# Setting a kagome lattice as an electron filter

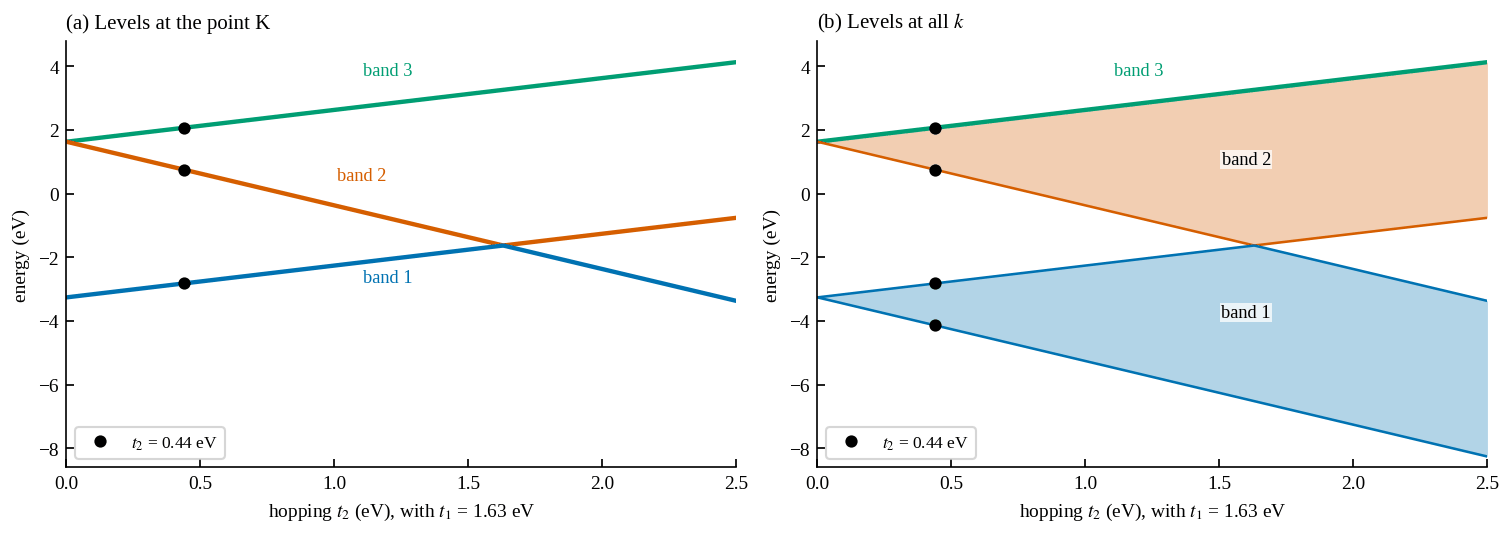

## The exercise

You want a two-dimensional lattice that carries electrons over a broad range of energies and blocks them in a window just above it. Your candidate is a kagome lattice: corner-sharing triangles of identical sites, one orbital per site. Electrons hop with strength $t_1$ inside one set of triangles and $t_2$ inside the other set, which links the first.

The figure comes from a tight-binding model with independent electrons and hopping between nearest neighbours only. Energies are counted from that of an isolated site. Panel (a) shows the levels at K, a corner of the Brillouin zone; panel (b) shows the energies covered by each band over all wave vectors $k$. At energies inside a shaded area, electrons can travel through the bulk; in a gap, there are no bulk states to carry them. Band 3 is a single line because its energy is the same at every $k$. Its electrons therefore have zero group velocity, and it can't serve as a pass band.

Your $t_1$ is fixed at 1.63 eV. You can set $t_2$ anywhere between 0 and 2.5 eV. The filter must meet these demands, in this order:

- The empty window between bands 1 and 2 is at least 2 eV wide.
- Band 1, the pass band, is as wide as possible.
- If several settings do equally well, the smallest $t_2$ wins.

1. Which $t_2$ do you choose, and how wide is the pass band?
2. The workshop now reports that it can't make $t_2$ larger than 1.5 eV. What is your new choice, and how much pass band do you lose?
3. The finished $t_2$ may miss its target by 0.05 eV in either direction. Where do you put the target in each case, and what does this safety cost?

## Worked solution

**Choosing the panel.** The window can be measured in either panel, because its two edges are levels at K. The width of the pass band needs panel (b): the lower edge of band 1 is missing from panel (a), since it belongs to another wave vector.

**Finding the trade-off.** In panel (b), start at the left end of the lower orange edge and follow it downwards. At the crossing it changes colour, but the straight line continues as the upper edge of band 1. Now compare it with the lowest blue edge: the two lines are parallel. Their vertical distance at the left frame is

$$1.6-(-3.3)=4.9\ \text{eV},$$

and it stays the same across the panel.

What fills this distance changes. Left of the crossing, it holds band 1 *and* the window, so each eV of window is taken from the pass band. Right of the crossing, band 1 fills it completely, and the window opens above. There the window costs no pass band at all.

**Question 1.** The best setting therefore lies to the right of the crossing, where the pass band has its full 4.9 eV. The window starts from zero at the crossing, where $t_2=t_1$. At the right frame, it has reached about $-0.8-(-3.4)=2.6$ eV. This growth takes place over $2.5-1.63=0.87$ eV of hopping, a slope of about 3. A window of 2 eV thus needs

$$t_2\approx 1.63+\frac{2}{3}\approx 2.3\ \text{eV}.$$

Larger values also meet the first demand, but they don't widen the pass band, so the third demand selects 2.3 eV.

**Question 2.** Only the left side remains. The window closes there with the same slope, so the largest permitted hopping is

$$t_2\approx 1.63-\frac{2}{3}\approx 0.96\ \text{eV}.$$

The window takes 2 eV of the fixed 4.9 eV and leaves a pass band of about 2.9 eV. You lose 2 eV, exactly the width of the window. You can check this on the blue area just left of the tick at 1.0.

**Question 3.** Move each target away from the crossing by the possible error.

- With the full range of $t_2$, aim for 2.35 eV. The pass band keeps its width, so the safety costs only a slightly stronger hopping.
- With the workshop's limit, aim for 0.91 eV. The blue area narrows towards the left by 3 eV per eV of hopping, so the target setting gives up $3\times0.05=0.15$ eV of pass band.

**Why the two sides differ.** Take a single triangle with hopping $t$. It has one level at $-2t$ and two at $+t$, a separation of $3t$. In the lattice, the triangles with the stronger hopping set this separation, and the weaker hopping spreads the levels into bands:

$$\text{pass band}=3\,t_{\text{weak}},\qquad \text{window}=3\,(t_{\text{strong}}-t_{\text{weak}}).$$

Left of the crossing, your control knob $t_2$ is the weak hopping, which enters both expressions. Right of it, $t_2$ is the strong one and changes only the window. Exchanging the values of $t_1$ and $t_2$ would leave the bulk bands as they are.

This gives a rule for designing such a filter: choose the weaker hopping for the pass band you need, then raise the stronger one until the window is wide enough. In a finite piece, also check the boundary, which can hold states inside the window that these bulk bands don't include.